## Approach of a pulsed sheath to its steady Child thickness

### Premises and conventions

A planar wafer lies at $x=0$ and the plasma occupies $x>s(t)$, where $s$ is the sheath thickness. The potential $\phi$ is zero at the sheath edge and $-V_0$ at the wafer, with $V_0>0$ constant during the pulse. The charge $e$ is positive, and $J$ is the magnitude of the ion current density towards the wafer. The model rests on these premises:

1. The ions are of one species, with charge $+e$ and mass $M$. They cross the sheath without collisions, and the sheath contains no electrons.
2. At $t=0$ the sheath is a matrix sheath: the electrons have left a layer of thickness $s_0$, in which the ions are still at rest with uniform density $n_0$.
3. For $t>0$ the sheath is quasi-static. At each instant its current density is uniform in $x$ and equals that of a stationary space-charge-limited sheath with the same $V_0$ and $s$. In that stationary problem the ion speed and the electric field are set to zero at the edge.
4. The plasma supplies ions to the edge at density $n_0$ and at the Bohm speed $u_B=\sqrt{k_BT_e/M}$, directed towards the wafer. Here $T_e$ is the electron temperature. The density $n_0$ is the same as in premise 2 and stays constant.

Define also the speed of an ion that has fallen from rest through the full voltage,
$$u_0=\sqrt{\frac{2eV_0}{M}} .$$

### Step 1: the initial thickness

In the matrix sheath Poisson's equation is $\phi''=-en_0/\varepsilon_0$. With $\phi=\phi'=0$ at $x=s_0$, two integrations give
$$\phi(x)=-\frac{en_0}{2\varepsilon_0}(s_0-x)^2 .$$
Setting $\phi(0)=-V_0$ yields
$$s_0=\sqrt{\frac{2\varepsilon_0V_0}{en_0}} .$$

### Step 2: the current at thickness $s$

Let $\xi=s-x$ be the distance from the edge and $\psi=-\phi\ge 0$. Energy conservation from rest gives the ion speed $v=\sqrt{2e\psi/M}$, and the uniform current gives the charge density $J/v$. Poisson's equation becomes
$$\frac{d^2\psi}{d\xi^2}=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2e}}\;\psi^{-1/2}.$$
Multiply by $d\psi/d\xi$ and integrate from the edge, where $\psi$ and $d\psi/d\xi$ vanish:
$$\frac12\left(\frac{d\psi}{d\xi}\right)^2=\frac{2J}{\varepsilon_0}\sqrt{\frac{M}{2e}}\;\psi^{1/2}.$$
Since $\psi$ increases towards the wafer, the positive root applies. Separating variables and integrating again,
$$\frac43\,\psi^{3/4}=2\left(\frac{J}{\varepsilon_0}\right)^{1/2}\left(\frac{M}{2e}\right)^{1/4}\xi .$$
At the wafer $\psi=V_0$ and $\xi=s$. Squaring and solving for $J$ gives the Child law,
$$J=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\;\frac{V_0^{3/2}}{s^2}.$$

### Step 3: the equation of motion of the edge

The edge moves into the plasma at speed $ds/dt$, while the ions move towards the wafer at speed $u_B$. Their relative speed is the sum, so the charge entering the sheath per unit area and time is $en_0(ds/dt+u_B)$. By premise 3 this equals the Child current:
$$en_0\left(\frac{ds}{dt}+u_B\right)=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\;\frac{V_0^{3/2}}{s^2}.$$
Divide by $en_0$ and use $\varepsilon_0V_0/(en_0)=s_0^2/2$ together with $\sqrt{2e/M}\,V_0^{1/2}=u_0$:
$$\frac{ds}{dt}=\frac{2s_0^2u_0}{9s^2}-u_B .$$
The right-hand side vanishes at
$$s_c=s_0\sqrt{\frac{2u_0}{9u_B}},$$
and in terms of this thickness
$$\frac{ds}{dt}=u_B\left(\frac{s_c^2}{s^2}-1\right).$$

The stationary thickness $s_c$ is the steady Child thickness. With the Debye length $\lambda_D=\sqrt{\varepsilon_0k_BT_e/(n_0e^2)}$ one has $s_0=\lambda_D(2eV_0/k_BT_e)^{1/2}$ and $u_0/u_B=(2eV_0/k_BT_e)^{1/2}$, hence
$$s_c=\frac{\sqrt2}{3}\,\lambda_D\left(\frac{2eV_0}{k_BT_e}\right)^{3/4}.$$
The sheath expands from $s_0$ if $s_0<s_c$. This requires $u_0/u_B>9/2$, which is the condition $eV_0/(k_BT_e)>81/8$. It is assumed from here on.

### Step 4: integration

Introduce $\sigma=s/s_c$, $\sigma_0=s_0/s_c$ and $\tau=s_c/u_B$. Separation of variables gives
$$\frac{dt}{\tau}=\frac{\sigma^2}{1-\sigma^2}\,d\sigma=\left(\frac{1}{1-\sigma^2}-1\right)d\sigma .$$
For $0<\sigma<1$ the integral of $1/(1-\sigma^2)$ is $\operatorname{artanh}\sigma$. With $\sigma=\sigma_0$ at $t=0$,
$$\frac{t}{\tau}=\operatorname{artanh}\sigma-\operatorname{artanh}\sigma_0-(\sigma-\sigma_0).$$
Multiplication by $s_c$ restores the dimensions:
$$\boxed{\,u_Bt=s_c\left[\operatorname{artanh}\frac{s}{s_c}-\operatorname{artanh}\frac{s_0}{s_c}\right]-(s-s_0),\qquad s_0\le s<s_c\,}$$

Since $dt/d\sigma>0$ on this interval and $\operatorname{artanh}\sigma\to\infty$ as $\sigma\to1$, each $t\ge0$ corresponds to one thickness $s<s_c$. The sheath therefore approaches $s_c$ from below and does not reach it in a finite time.

### Step 5: two limits

**No supply.** Let $u_B\to0$ at fixed $n_0$, $V_0$, $M$ and $s$. Then $s_c\to\infty$, while $u_Bs_c^2=2s_0^2u_0/9$ stays fixed. The expansion $\operatorname{artanh}\sigma-\sigma=\sigma^3/3+O(\sigma^5)$ turns the boxed result into
$$u_Bt=\frac{s^3-s_0^3}{3s_c^2}+O(s_c^{-4}).$$
Multiplying by $3s_c^2$ and taking the limit gives
$$s^3=s_0^3+\frac23\,s_0^2u_0t .$$
This is also the direct integral of $ds/dt=2s_0^2u_0/(9s^2)$.

**Late times.** Write the solution as $\sigma=\tanh Z$, with
$$Z=\frac{t}{\tau}+\operatorname{artanh}\sigma_0+\sigma-\sigma_0 .$$
The identity $1-\tanh Z=2/(e^{2Z}+1)$ shows that $(1-\sigma)e^{2Z}\to2$ as $t\to\infty$. Since $\sigma\to1$ in the exponent,
$$1-\frac{s}{s_c}\sim2\exp\left[-\frac{2u_Bt}{s_c}-2\operatorname{artanh}\frac{s_0}{s_c}-2\left(1-\frac{s_0}{s_c}\right)\right].$$
The remaining distance to the steady thickness thus decays with the time constant $s_c/(2u_B)$.

### Step 6: ions entering during the pulse

The number of ions per unit area that enter through the edge between $0$ and $t$ is
$$N(t)=\int_0^t n_0\left(\frac{ds}{dt'}+u_B\right)dt'=n_0\,(s-s_0+u_Bt).$$
Substituting the boxed result gives the equivalent form
$$N(t)=n_0s_c\left[\operatorname{artanh}\frac{s}{s_c}-\operatorname{artanh}\frac{s_0}{s_c}\right].$$
The term $n_0u_Bt$ is the Bohm supply, and $n_0(s-s_0)$ is the contribution of the expansion. The $n_0s_0$ ions per unit area already present in the matrix sheath are not included in $N$.

### Numerical illustration: a nitrogen plasma

Consider a model nitrogen plasma whose ions are all $\mathrm{N_2^+}$, with $M=$ 28 amu. The pulse has $V_0=$ 20 kV and lasts 200 µs. The density $n_0=$ 5 × 10⁹ cm$^{-3}$ and the electron temperature given by $k_BT_e=$ 3 eV are assumed parameters. The results are therefore those of the model.

The two speeds are $u_B=$ 3220 m/s and $u_0=$ 3.71 × 10⁵ m/s. They give

- the initial thickness $s_0=$ 2.10 cm,
- the steady thickness $s_c=$ 10.7 cm,
- the ratio $s_0/s_c=$ 0.197, which is below 1 as required,
- the late-time constant $s_c/(2u_B)=$ 16.6 µs.

The boxed result gives the times at which chosen fractions of the steady thickness are reached:

| $s/s_c$ | $t$ (µs) |
|---|---|
| 0.9 | 18.9 |
| 0.99 | 54.8 |

Both times lie within the pulse. At its end, numerical inversion of the boxed result gives a relative shortfall $1-s/s_c=$ 1.54 × 10⁻⁶, and the late-time formula gives 1.54 × 10⁻⁶. By then $N=$ 3.64 × 10¹¹ ions per cm$^2$ have entered through the sheath edge, of which the expansion contributed 4.27 × 10¹⁰ per cm$^2$.

Step 5 is illustrated by plotting the thickness $s(t)$ from the boxed result together with its two limits, for $\mathrm{N_2^+}$ ions with $V_0=$ 20 kV, $n_0=$ 5 × 10⁹ cm$^{-3}$ and $k_BT_e=$ 3 eV. At first the sheath expands almost as it would without supply, but that limit keeps growing and crosses $s_c$. The boxed result bends away below it and merges with the late-time formula as it approaches $s_c$.

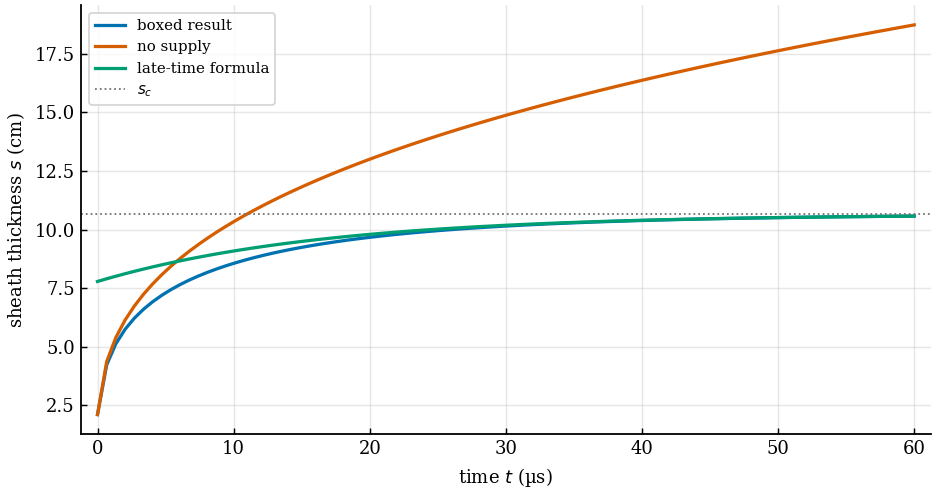

